"Charging a capacitor wastes half the energy: whatever ends up stored, an equal amount is lost as heat in the wires."

Test this on a copper wire in a chip, which has both resistance and capacitance spread along its length. In the low-k dielectric its capacitance is 20 fF, so at 0.70 V it stores $\tfrac12CV^2 = 4.9$ fJ. The curves are calculated for a source with no resistance of its own, which raises its voltage steadily over 200 ps and then holds it.

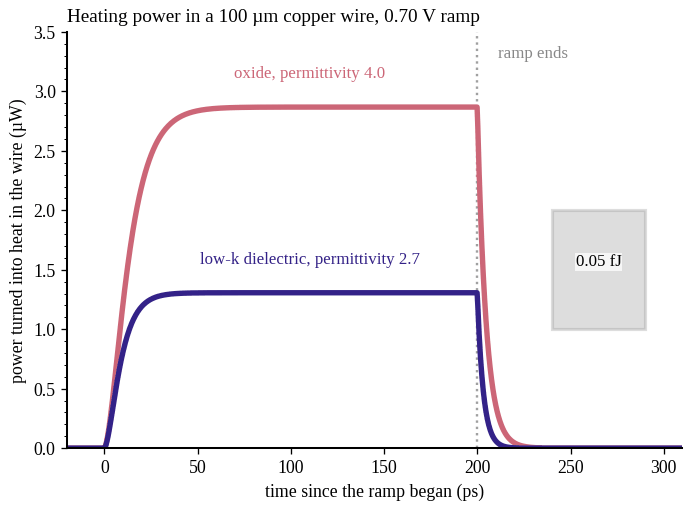

Heat is power multiplied by time, so it is the area under a curve. The grey tile is your unit of area, 0.05 fJ. If the claim held here, the area under the dark blue curve would be $4.9/0.05 = 98$ tiles. The entire plotting frame, 330 ps wide and 3.5 µW high, has room for only about 23.

Now count the tiles that the blue area is really worth. Take a rectangle as high as the plateau and 200 ps wide. It includes the corner missing at the start and leaves out the smaller tail after the dotted line, but both areas are small beside the whole, so it comes out only slightly too large. Divide your count by 98: the heat is about a twentieth of the stored energy.

The claim belongs to a sudden switch-on. There the source is at the full 0.70 V from the start, while the wire's voltage has yet to rise, so each bit of charge loses on average half of 0.70 V on its way through the resistance. During the slow ramp, the wire's voltage follows close behind the source's, and the charge crosses only a small drop.

Try the oxide too. If the capacitance grows in proportion to the permittivity, the stored energy becomes $98\times4.0/2.7\approx145$ tiles. Count under the salmon curve and divide again. The fraction lost has risen as well: more charge must flow in the same time, so the drop it crosses is larger.